# Hanle effect and level-crossing width

## Premises and conventions

- The atom has a ground state $|G\rangle$ with $J=0$, an excited level with $J=1$ at energy $\hbar\omega_0$, and no nuclear spin. The excited sublevels are $|m\rangle$, $m=0,\pm1$.
- Each sublevel decays to $|G\rangle$ at the rate $\Gamma=1/\tau$. The model has no collisions, no reabsorption of fluorescence and no recoil.
- The axes are $X,Y,Z$. A uniform field $B$, of either sign, lies along $Z$. The Zeeman energy is linear, $H=g\mu_B BJ_Z/\hbar$, with $g>0$.
- Excitation is treated to lowest order in the intensity, so the ground-state population is set to 1.
- Absorption and emission are electric-dipole processes. The detector accepts all fluorescence frequencies equally.

With Condon–Shortley phases the Cartesian states of the excited level are

$$|X\rangle=\frac{|{-1}\rangle-|{+1}\rangle}{\sqrt2},\qquad |Y\rangle=\frac{i\left(|{-1}\rangle+|{+1}\rangle\right)}{\sqrt2},\qquad |Z\rangle=|0\rangle .$$

By the Wigner–Eckart theorem the dipole operator has the elements $\langle i|d_j|G\rangle=d\,\delta_{ij}$ in this basis. Light with the real unit polarisation vector $\mathbf e$ therefore couples $|G\rangle$ to $|\mathbf e\rangle=e_X|X\rangle+e_Y|Y\rangle+e_Z|Z\rangle$. Fluorescence of polarisation $\mathbf e$ has an intensity proportional to $\langle\mathbf e|\rho|\mathbf e\rangle$, where $\rho$ is the excited-state density matrix.

## Problem 1. The prepared state

At $t=0$ a pulse polarised along $X$ excites the atom. The pulse is short compared with $\tau$ and with the Larmor period. Find the excited state at later times.

**Solution.** The sublevel energies relative to $\hbar\omega_0$ are

$$E_m=m\hbar\omega_L,\qquad \omega_L=\frac{g\mu_BB}{\hbar}.$$

A linear polarisation in the $XY$ plane, at the angle $\phi$ measured from $X$ towards $Y$, belongs to the state

$$|\phi\rangle=\cos\phi\,|X\rangle+\sin\phi\,|Y\rangle=\frac{e^{i\phi}|{-1}\rangle-e^{-i\phi}|{+1}\rangle}{\sqrt2}.\tag{1}$$

The pulse prepares $|X\rangle$, which we normalise to one excitation. Each component then acquires the factor $e^{-im\omega_Lt-\Gamma t/2}$:

$$|\psi(t)\rangle=e^{-\Gamma t/2}\,\frac{e^{i\omega_Lt}|{-1}\rangle-e^{-i\omega_Lt}|{+1}\rangle}{\sqrt2}.\tag{2}$$

This is the state (1) with $\phi=\omega_Lt$, times a decaying factor. The emitting dipole stays linear and turns about $Z$ at the Larmor frequency, from $X$ towards $Y$ for $B>0$. The sublevel $m=0$ stays empty.

## Problem 2. Quantum beats

A detector on the $Z$ axis views the atom through a linear analyser at the angle $\phi$. Express its signal through the elements of $\rho$ and evaluate it after the pulse.

**Solution.** Write $\rho_{+-}=\langle{+1}|\rho|{-1}\rangle$, and likewise for the other elements. From (1),

$$S(\phi)\equiv\langle\phi|\rho|\phi\rangle=\tfrac12\left(\rho_{++}+\rho_{--}\right)-\operatorname{Re}\left(e^{2i\phi}\rho_{+-}\right).\tag{3}$$

The whole dependence on the analyser angle is carried by $\rho_{+-}$, the coherence between sublevels with $\Delta m=2$. The state (2) has

$$\rho_{++}=\rho_{--}=\tfrac12e^{-\Gamma t},\qquad \rho_{+-}=-\tfrac12e^{-\Gamma t}e^{-2i\omega_Lt},$$

so that

$$S(\phi,t)=\tfrac12e^{-\Gamma t}\left[1+\cos(2\phi-2\omega_Lt)\right].\tag{4}$$

The decay is modulated at $2\omega_L=(E_{+1}-E_{-1})/\hbar$. The factor 2 arises because the intensity pattern of a linear dipole repeats after half a turn.

## Problem 3. Steady excitation

The pulses now arrive at random times and excite each atom at the mean rate $R$, with $R\tau\ll1$. Find the stationary signal.

**Solution.** The contributions of independent pulses add in $\rho$, which gives a source term:

$$\dot\rho=R\,|X\rangle\langle X|-\frac{i}{\hbar}[H,\rho]-\Gamma\rho .$$

In components,

$$\dot\rho_{\pm\pm}=\frac R2-\Gamma\rho_{\pm\pm},\qquad \dot\rho_{+-}=-\frac R2-(\Gamma+2i\omega_L)\rho_{+-}.$$

Define the reduced field

$$y=2\omega_L\tau=\frac{2g\mu_BB\tau}{\hbar}.\tag{5}$$

Setting the derivatives to zero gives

$$\rho_{++}=\rho_{--}=\frac{R\tau}{2},\qquad \rho_{+-}=-\frac{R\tau}{2}\,\frac{1}{1+iy}.\tag{6}$$

The populations are independent of the field. The coherence is reduced in size and shifted in phase. Insert (6) in (3) and use $1/(1+iy)=(1-iy)/(1+y^2)$:

$$S(\phi)=\frac{R\tau}{2}\left[1+F(\phi,y)\right],\qquad F(\phi,y)=\frac{\cos2\phi+y\sin2\phi}{1+y^2}.\tag{7}$$

The same expression is $R$ times the integral of (4) over $t$ from 0 to $\infty$, a sum over all ages of the excitation.

An equivalent form is

$$F=\frac{\cos(2\phi-\arctan y)}{\sqrt{1+y^2}}.$$

The field thus lowers the degree of linear polarisation to $1/\sqrt{1+y^2}$ and turns the plane of polarisation by $\tfrac12\arctan y$. This is the Hanle effect.

## Problem 4. Geometry and half-width

(a) Find the signal of a detector without analyser in the direction with polar angle $\theta$ and azimuth $\phi$. (b) Find the width of the signal as a function of $B$, and express $\tau$ through it.

**Solution.** (a) Add the intensities of the two transverse polarisations. The polar unit vector has a part $\cos\theta$ in the $XY$ plane at azimuth $\phi$, and a $Z$ part that couples to the empty state $|0\rangle$. The azimuthal unit vector lies in the plane at $\phi+\pi/2$. Since $F(\phi+\pi/2,y)=-F(\phi,y)$,

$$\cos^2\theta\,S(\phi)+S(\phi+\pi/2)=\frac{R\tau}{2}\left[1+\cos^2\theta-F\sin^2\theta\right].$$

Both this result and (7) have the form

$$\boxed{I\propto1+P_0\,\frac{\cos2\phi+y\sin2\phi}{1+y^2}}\tag{8}$$

with the following constants.

| Detection | Meaning of $\phi$ | $P_0$ |
|---|---|---|
| along $Z$, with analyser | analyser angle | $1$ |
| at polar angle $\theta$, no analyser | detector azimuth | $-\sin^2\theta/(1+\cos^2\theta)$ |
| in the $XY$ plane, no analyser | detector azimuth | $-1$ |

The average of $F$ over $\phi$ vanishes. The field therefore redistributes the fluorescence and leaves its total unchanged.

(b) For the detector on the $Z$ axis form two ratios, from which $R$ cancels:

$$P=\frac{S(0)-S(\pi/2)}{S(0)+S(\pi/2)}=\frac{1}{1+y^2},\qquad Q=\frac{S(\pi/4)-S(-\pi/4)}{S(\pi/4)+S(-\pi/4)}=\frac{y}{1+y^2}.\tag{9}$$

$P$ is a Lorentzian that falls to half its peak at $y=\pm1$. $Q$ is a dispersion curve. Its derivative $(1-y^2)/(1+y^2)^2$ vanishes at the same two points, where $Q=\pm\tfrac12$. By (5) the half-width at half maximum of $P$ is

$$\boxed{B_{1/2}=\frac{\hbar}{2g\mu_B\tau},\qquad \tau=\frac{\hbar}{2g\mu_BB_{1/2}}}\tag{10}$$

At this field the splitting $E_{+1}-E_{-1}$ equals the natural width $\hbar\Gamma$. The width determines the product $g\tau$, so $g$ must be known to obtain $\tau$. Because $Q/P=y$, the two ratios at one known nonzero field also determine $g\tau$.

## Problem 5. The width of a level crossing

(a) Two excited states $a$ and $b$ with a common lifetime $\tau$ cross at the field $B_c$. They are pumped into the superposition $|\alpha\rangle$ as in Problem 3 and detected by projection on $|\beta\rangle$. Take the components of these vectors as constant, and $E_a-E_b$ as linear in $B$, across the resonance. Find the width. (b) Apply the result to the $J=1$ level when the exciting and the detected polarisation both lie along the bisector of $X$ and $Z$.

**Solution.** (a) With $\omega_{ab}=(E_a-E_b)/\hbar$ the stationary coherence is

$$\rho_{ab}=\frac{R\tau\,\alpha_a\alpha_b^*}{1+i\omega_{ab}\tau}.$$

Put $C=\beta_a^*\alpha_a\alpha_b^*\beta_b$. Then

$$\langle\beta|\rho|\beta\rangle=R\tau\left[|\alpha_a\beta_a|^2+|\alpha_b\beta_b|^2+2\operatorname{Re}\frac{C}{1+i\omega_{ab}\tau}\right].$$

A resonance requires $C\neq0$: both states must be pumped and both detected. The phase of $C$ sets the mixture of Lorentzian and dispersion shapes. The Lorentzian falls to one half at $|\omega_{ab}|\tau=1$, which is at a distance

$$\Delta B=\frac{\hbar}{\tau\,\left|d(E_a-E_b)/dB\right|}\tag{11}$$

from $B_c$. The Hanle effect is the case $B_c=0$, with the slope $2g\mu_B$ and $C=e^{2i\phi}/4$.

(b) Now $|\alpha\rangle=|\beta\rangle=(|X\rangle+|Z\rangle)/\sqrt2$. By (2) the detected amplitude after a pulse is $\tfrac12e^{-\Gamma t/2}(1+\cos\omega_Lt)$. Its square is

$$e^{-\Gamma t}\left[\tfrac38+\tfrac12\cos\omega_Lt+\tfrac18\cos2\omega_Lt\right].$$

Multiplying by $R$ and integrating over $t$ gives

$$\langle\beta|\rho|\beta\rangle=R\tau\left[\frac38+\frac12\,\frac{1}{1+y^2/4}+\frac18\,\frac{1}{1+y^2}\right].$$

The middle term comes from the crossings with $\Delta m=1$. They have half the slope and hence, by (11), twice the width. Excitation perpendicular to $B$ leaves $m=0$ empty and removes this term, so that a single width remains.

## Problem 6. Why the Doppler width drops out

A monochromatic wave of frequency $\omega$ and wave number $k$, polarised along $X$, travels along $Y$. An atom moves with the velocity component $v$ along $Y$. Find its stationary density matrix, in the rotating-wave approximation and to first order in $v/c$. Then average over a flat distribution of detunings.

**Solution.** The detuning in the frame of the atom is $\delta=\omega-\omega_0-kv$. Let $\Omega$ be the Rabi frequency of the transition $|G\rangle\to|X\rangle$, with $\Omega\tau\ll1$. In the rotating frame the excited amplitudes obey

$$i\dot c_m=\left(m\omega_L-\delta-\frac{i\Gamma}{2}\right)c_m+\frac\Omega2\langle m|X\rangle .$$

With the reduced detuning $s=2\delta\tau$ the stationary solution is

$$c_{\pm1}=\mp\frac{\Omega\tau}{\sqrt2}\,\frac{1}{s\mp y+i}.$$

To order $\Omega^2$ the density matrix is $\rho_{mm'}=c_mc_{m'}^*$:

$$\rho_{\pm\pm}=\frac{\Omega^2\tau^2}{2}\,\frac{1}{(s\mp y)^2+1},\qquad \rho_{+-}=-\frac{\Omega^2\tau^2}{2}\,\frac{1}{(s-y+i)(s+y-i)}.\tag{12}$$

The velocity enters both amplitudes through the same $s$. It shifts the two resonances together and leaves their separation $2y$ unchanged.

Let $s$ have the probability density $w(s)$. In the limit where $w$ is constant over a range much larger than $1+|y|$, it can be taken outside the integrals. The population integral is

$$\int_{-\infty}^{\infty}\frac{ds}{(s\mp y)^2+1}=\pi .$$

For the coherence, close the contour in the upper half-plane, around the pole at $s=-y+i$:

$$\int_{-\infty}^{\infty}\frac{ds}{(s-y+i)(s+y-i)}=\frac{2\pi i}{2i-2y}=\frac{\pi}{1+iy}.\tag{13}$$

The averaged elements are those of (6), with $R=\pi w\Omega^2\tau$. Equations (8) and (10) follow as before.

There are two ways to obtain a flat $w$. First, the light may consist of mutually incoherent components with a flat spectrum. A flat spectrum stays flat under each Doppler shift, so (8) then holds for any velocity distribution. Second, the light may be monochromatic and tuned near the centre of a Doppler profile much wider than both $\Gamma$ and $|\omega_L|$. In either limit the Doppler width is absent from $B_{1/2}$.

## Problem 7. Finite Doppler width

A monochromatic laser is tuned to $\omega_0$. The atoms have the mass $M$ and a Maxwell distribution at the temperature $T$. Find the field $B_*$ at which $P=\tfrac12$, to first order in the ratio of natural to Doppler width.

**Solution.** The detuning is distributed as $e^{-\delta^2/D^2}$, so

$$w(s)\propto e^{-\epsilon^2s^2},\qquad D=k\sqrt{\frac{2k_BT}{M}},\qquad \epsilon=\frac{1}{2D\tau}.$$

By (3) and (12), the difference and the sum of $S(0)$ and $S(\pi/2)$ for one velocity class are $\Omega^2\tau^2f_c$ and $\Omega^2\tau^2f_p$, where

$$f_c=\frac{s^2+1-y^2}{N},\qquad f_p=\frac{s^2+1+y^2}{N},\qquad N=\left[(s-y)^2+1\right]\left[(s+y)^2+1\right].$$

With all integrals taken over the real line,

$$P(y)=\frac{\int e^{-\epsilon^2s^2}f_c\,ds}{\int e^{-\epsilon^2s^2}f_p\,ds}.\tag{14}$$

For atoms at rest the weight shrinks to $s=0$ and $P=(1-y^2)/(1+y^2)$, which equals $\tfrac12$ at $|y|=1/\sqrt3$.

For $\epsilon\ll1$ write the weight as $1-(1-e^{-\epsilon^2s^2})$. The first term gives $\pi/(1+y^2)$ for $f_c$, by the real part of (13), and $\pi$ for $f_p$. In the second term substitute $u=\epsilon s$. For both functions $s^2f$ is bounded and tends to 1 at large $|s|$. At fixed $y$ and to first order in $\epsilon$, therefore,

$$\int\left(1-e^{-\epsilon^2s^2}\right)f\,ds\simeq\epsilon\int\frac{1-e^{-u^2}}{u^2}\,du=2\sqrt\pi\,\epsilon .$$

The last integral follows by parts from the Gaussian integral. Define

$$\eta=\frac{2\epsilon}{\sqrt\pi}=\frac{1}{\sqrt\pi\,D\tau}.$$

Dividing numerator and denominator of (14) by $\pi$ gives

$$P\simeq\frac{(1+y^2)^{-1}-\eta}{1-\eta}\simeq\frac{1-\eta y^2}{1+y^2}.$$

This equals $\tfrac12$ at $y^2=1/(1+2\eta)$. To first order,

$$B_*\simeq(1-\eta)\,B_{1/2},\qquad \tau\simeq\frac{\hbar}{2g\mu_BB_*}-\frac{1}{\sqrt\pi\,D}.\tag{15}$$

A finite Doppler width lowers the field at which $P=\tfrac12$, and the correction falls as $T^{-1/2}$. The time to be subtracted in (15) does not depend on $\tau$.

## Problem 8. The calcium line at 422.7 nm

Model the Ca transition $4s^2\,{}^1S_0\to4s4p\,{}^1P_1$ at $\lambda=$ 422.7 nm by the atom of the premises, in pure $LS$ coupling and with orbital $g$ factor 1. Take $M=$ 40 amu, $T=$ 800 K and an assumed lifetime $\tau=$ 5 ns. All results below are those of this model.

(a) Compare the natural and Doppler widths. (b) Find $B_{1/2}$ and tabulate the signal for a flat exciting spectrum. (c) Find $B_*$ for a monochromatic laser at line centre. (d) Treat $\tau$ as unknown and obtain it from a made-up reading $B_*=$ 1.12 mT with that laser.

**Solution.** (a) With $k=2\pi/\lambda$ the Doppler parameter is $D=$ 8.57 ns$^{-1}$. The full widths at half maximum in ordinary frequency are

- natural: $\Delta\nu_N=1/(2\pi\tau)=$ 31.8 MHz;
- Doppler: $\Delta\nu_D=\sqrt{\ln2}\,D/\pi=$ 2.27 GHz.

The Doppler width is 71.4 times the natural width.

(b) A singlet has zero spin, so $\mathbf J=\mathbf L$ and $g=1$. The $m=\pm1$ splitting grows at $2\mu_B/h=$ 28.0 MHz/mT. Equation (10) gives

$B_{1/2}=$ 1.14 mT.

A splitting equal to the Doppler width would need $h\Delta\nu_D/(2\mu_B)=$ 81.2 mT. The polarisation $P$ therefore falls to one half while the two Zeeman components still lie well within one Doppler width.

Equations (5) and (9) give:

| $B$ (mT) | $y$ | $P$ | $Q$ | rotation $\tfrac12\arctan y$ (rad) |
|---|---|---|---|---|
| 0.5 | 0.440 | 0.838 | 0.368 | 0.207 |
| 1 | 0.879 | 0.564 | 0.496 | 0.361 |
| 2 | 1.76 | 0.244 | 0.430 | 0.527 |
| 5 | 4.40 | 0.0492 | 0.216 | 0.674 |

Reversing the field leaves $P$ unchanged and reverses $Q$ and the rotation. None of these entries depends on $T$.

Equations (5) and (9) give the whole line shapes, plotted here against $B$ for a flat exciting spectrum, $g=1$ and $\tau=$ 5 ns. The Lorentzian $P$ falls to one half at $\pm B_{1/2}$, with $B_{1/2}=$ 1.14 mT, and at the same two fields the dispersion curve $Q$ reaches its extremes $\pm\tfrac12$. Farther out $Q$ falls only as $1/B$, while $P$ falls as $1/B^2$.

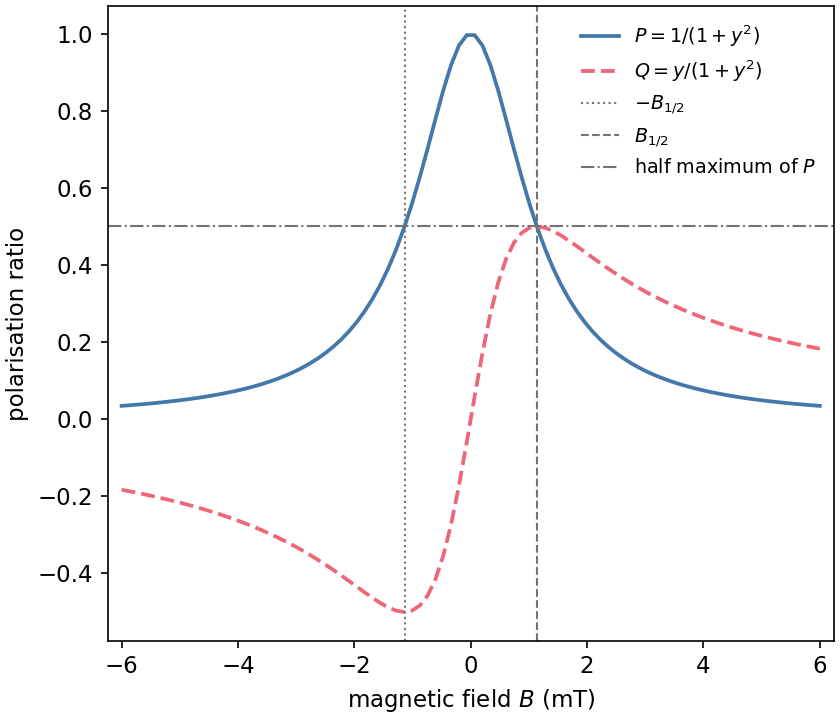

(c) Here $\epsilon=$ 0.0117 and $\eta=$ 0.0132. Equation (15) gives $B_*=$ 1.1222 mT. Solving $P=\tfrac12$ numerically with the full integrals (14) gives 1.1226 mT, which is 1.3 % below $B_{1/2}$.

(d) Inserting the reading in (10) gives 5.08 ns. The Doppler correction in (15) is $1/(\sqrt\pi D)=$ 0.066 ns. Subtracting it gives the lifetime

$\tau=$ 5.01 ns.

This corresponds to a natural width of 31.8 MHz, obtained from a line whose Doppler width is 2.27 GHz.